# Crystallising film on a rigid disc: stress and thickness change

## Premises and conventions

- Model: a film of the AgInSbTe kind on a rigid disc substrate. Its parameters are assumed, so the numbers belong to the model.
- Axes: $x,y$ in the film plane, $z$ along the normal. Tensile stress and extension are positive.
- Reference state: the amorphous film, free of stress, with thickness $h_0$.
- Free volume strain: $v=(V_c-V_a)/V_a$, where $V_a$ and $V_c$ are the stress-free volumes of the same mass before and after crystallisation. Densification means $v<0$.
- The crystallised film is elastically isotropic, with Young's modulus $E$ and Poisson ratio $\nu$, $0<\nu<1/2$. Its free strain is isotropic too.
- The film crystallises uniformly. It is bonded to the substrate and treated far from its edges, so the total in-plane strains vanish: $\varepsilon_x=\varepsilon_y=0$.
- The top surface is free, so $\sigma_z=0$ throughout the uniform film.
- No plastic relaxation. All results are to first order in $v$.

Total strain is free strain plus elastic strain:

$$\varepsilon_i=\frac{v}{3}+e_i,\qquad i=x,y,z .$$

The third comes from $(1+v)^{1/3}-1=v/3$ to first order.

Inputs:

| Quantity | Value | Status |
|---|---|---|
| $h_0$ | 20 nm | given |
| $v$ | −0.05 | assumed |
| $E$ | 50 GPa | assumed |
| $\nu$ | 0.3 | assumed |

## Wrong attempt

**This attempt is wrong. It contains one faulty line, and its final thickness change is false.**

> **W1.** Free crystallisation changes each length by the fraction $v/3$.
>
> **W2.** The substrate holds the in-plane lengths, so $e_x=e_y=-v/3$. Equal in-plane stresses $\sigma$ with $\sigma_z=0$ obey $e_x=(1-\nu)\sigma/E$. Hence
> $$\sigma=-\frac{Ev}{3(1-\nu)} .$$
>
> **W3.** The substrate does not hold the film along $z$. The thickness therefore takes its free strain:
> $$\varepsilon_z=\frac{v}{3}.$$
>
> **W4.** For the model film, $\varepsilon_z=$ −1.67 % and $\Delta h=h_0v/3=$ −0.333 nm.
>
> **Wrong answer:** the film thins by 0.333 nm.

## Symptom

Put the strains of the attempt into the full Hooke law and ask for the stress on the top surface.

W3 implies $e_z=\varepsilon_z-v/3=0$. The elastic strains are then $(-v/3,\,-v/3,\,0)$. Isotropic elasticity gives

$$\sigma_z=\frac{E}{(1+\nu)(1-2\nu)}\left[(1-\nu)e_z+\nu(e_x+e_y)\right],$$

and therefore

$$\sigma_z^{\text{wrong}}=-\frac{2\nu Ev}{3(1+\nu)(1-2\nu)}\neq0 .$$

For the model film this is 0.962 GPa, tensile. An outward pull of that size would have to act on a surface that was declared free. Without the pull, the film contracts further along $z$.

A limit shows the same fault. Let $\nu\to1/2$ at fixed $E$:

- The bulk modulus $K=E/[3(1-2\nu)]$ diverges while the in-plane stress stays finite.
- The elastic volume strain therefore tends to zero, and the total volume strain tends to $v$.
- The film area is fixed, so the thickness must carry the whole volume change: $\varepsilon_z\to v$.
- W3 still gives $v/3$.

## The faulty line

The fault is W3. A free surface sets the normal **stress** to zero. W3 sets the normal **elastic strain** to zero.

The two conditions differ because the in-plane stress acts on the thickness through the Poisson ratio. With $\sigma_z=0$,

$$e_z=-\frac{\nu}{E}(\sigma_x+\sigma_y)=-\frac{2\nu\sigma}{E}.$$

This vanishes for $\nu=0$ or $\sigma=0$. Neither holds here.

W1 and W2 stand: W2 already used $\sigma_z=0$, so the in-plane stress is right. W3 contradicts the condition used one line earlier.

## Mended derivation

**1. In-plane elastic strain.** Clamping gives

$$0=\frac v3+e_x\quad\Rightarrow\quad e_x=e_y=-\frac v3 .$$

**2. In-plane stress.** Symmetry gives $\sigma_x=\sigma_y=\sigma$. With $\sigma_z=0$,

$$e_x=\frac{\sigma-\nu\sigma}{E}\quad\Rightarrow\quad \boxed{\sigma=-\frac{Ev}{3(1-\nu)}}$$

For $v<0$ the stress is tensile: the film would shrink in the plane, and the substrate keeps it stretched.

**3. Elastic strain along the normal.** Insert $\sigma$ into the Poisson term:

$$e_z=-\frac{2\nu\sigma}{E}=\frac{2\nu v}{3(1-\nu)} .$$

This has the sign of $v$. In a densifying film the Poisson contraction adds to the free contraction.

**4. Thickness strain.** Add the free part:

$$\varepsilon_z=\frac v3+\frac{2\nu v}{3(1-\nu)}
=\frac v3\,\frac{(1-\nu)+2\nu}{1-\nu},$$

$$\boxed{\varepsilon_z=\frac{\Delta h}{h_0}=\frac{v(1+\nu)}{3(1-\nu)}}$$

At $\nu\to1/2$ this gives $\varepsilon_z\to v$, as the limit above requires.

The mended thickness strain and the value $v/3$ of the wrong attempt agree at $\nu=0$ and move apart as $\nu$ grows. Both are plotted against the Poisson ratio for a fixed free volume strain of −5 %. The mended curve falls ever more steeply and meets the line of the full free volume strain at $\nu=1/2$, while the wrong one stays level.

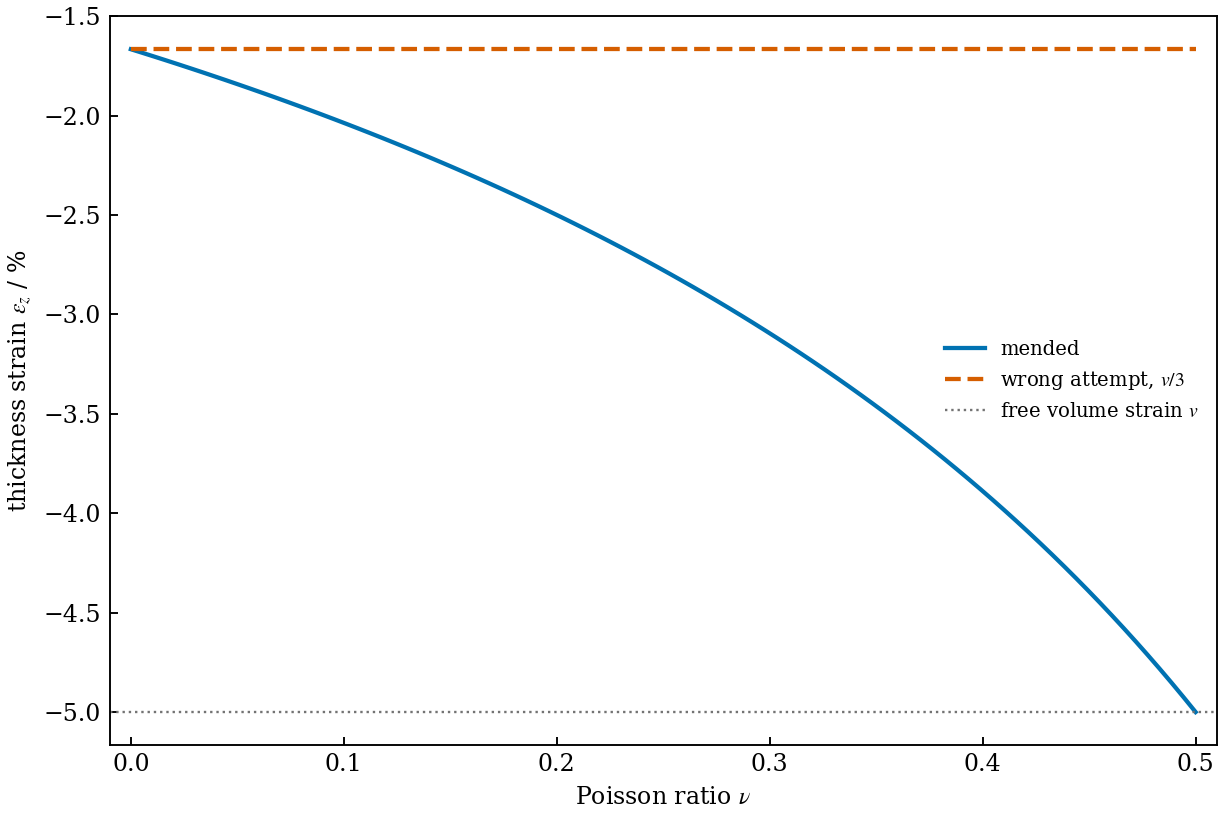

## Check by volume

The trace of Hooke's law gives the elastic volume strain $(1-2\nu)(\sigma_x+\sigma_y+\sigma_z)/E$. The area is fixed, so the total volume strain equals $\varepsilon_z$:

$$\varepsilon_z=v+\frac{2(1-2\nu)\sigma}{E}.$$

Inserting $\sigma$ returns the boxed thickness strain. Since $\sigma$ and $v$ have opposite signs, the clamped film changes its volume by less than the free one. For the model film the volume strain is −3.10 %, against a free value of −5 %.

The volume relation also shows what the premise of no plastic relaxation does. Plastic strain that preserves volume has zero trace and leaves the relation unchanged. If such strain relaxed $\sigma$ to zero, the thickness strain would become $v$. The boxed results belong to the unrelaxed film.

## Check by energy

Hold the in-plane lengths fixed and let $\varepsilon_z$ vary. The elastic energy per volume $u$ obeys $du/d\varepsilon_z=\sigma_z$, with

$$\sigma_z=M\left(\varepsilon_z-\frac v3\right)-\frac{2\nu Ev}{3(1+\nu)(1-2\nu)},\qquad
M=\frac{E(1-\nu)}{(1+\nu)(1-2\nu)} .$$

Setting $\sigma_z=0$ gives the boxed $\varepsilon_z$. Since $M>0$, it is the minimum of $u$. The energy there is

$$u_{\min}=\frac{Ev^2}{9(1-\nu)} .$$

The wrong state is displaced from the minimum by $2\nu v/[3(1-\nu)]$ in strain. Its excess energy is half of $M$ times the square of this displacement:

$$\frac{u_{\text{wrong}}-u_{\min}}{u_{\min}}=\frac{2\nu^2}{(1+\nu)(1-2\nu)} .$$

For the model film the ratio is 0.346. The film lowers its energy by thinning beyond $v/3$.

## Size of the error on the disc

| Quantity | Wrong attempt | Mended |
|---|---|---|
| In-plane stress / GPa | 1.19 | 1.19 |
| Thickness strain / % | −1.67 | −3.10 |
| Thickness change / nm | −0.333 | −0.619 |
| Normal stress implied by the strains / GPa | 0.962 | 0 |

The attempt misses 0.286 nm of thinning. As a fraction of the correct change, the missing part is

$$1-\frac{v/3}{\varepsilon_z}=\frac{2\nu}{1+\nu},$$

which is 46.2 % for the assumed Poisson ratio. The fraction does not depend on $v$, $E$ or $h_0$: a thicker film or a smaller volume strain leaves the relative error unchanged.

### The same slip read backwards

Suppose the thickness change is known and $v$ is sought. The mended relation gives

$$v=\frac{3(1-\nu)}{1+\nu}\,\frac{\Delta h}{h_0}.$$

The slip gives $v_{\text{wrong}}=3\Delta h/h_0$, too large in magnitude by the factor

$$\frac{v_{\text{wrong}}}{v}=\frac{1+\nu}{1-\nu}.$$

Here the factor is 1.86. A model film that thins by 0.619 nm would be assigned a free volume strain of −9.29 % instead of −5 %.

The stress inherits the factor, because it is proportional to $v$. Using $v_{\text{wrong}}$ gives 2.21 GPa instead of 1.19 GPa. Eliminating $v$ from the two boxed results avoids the detour:

$$\sigma=-\frac{E}{1+\nu}\,\frac{\Delta h}{h_0}.$$

Thus the slip leaves the stress right when $v$ is the input, and makes it wrong when the thickness change is the input.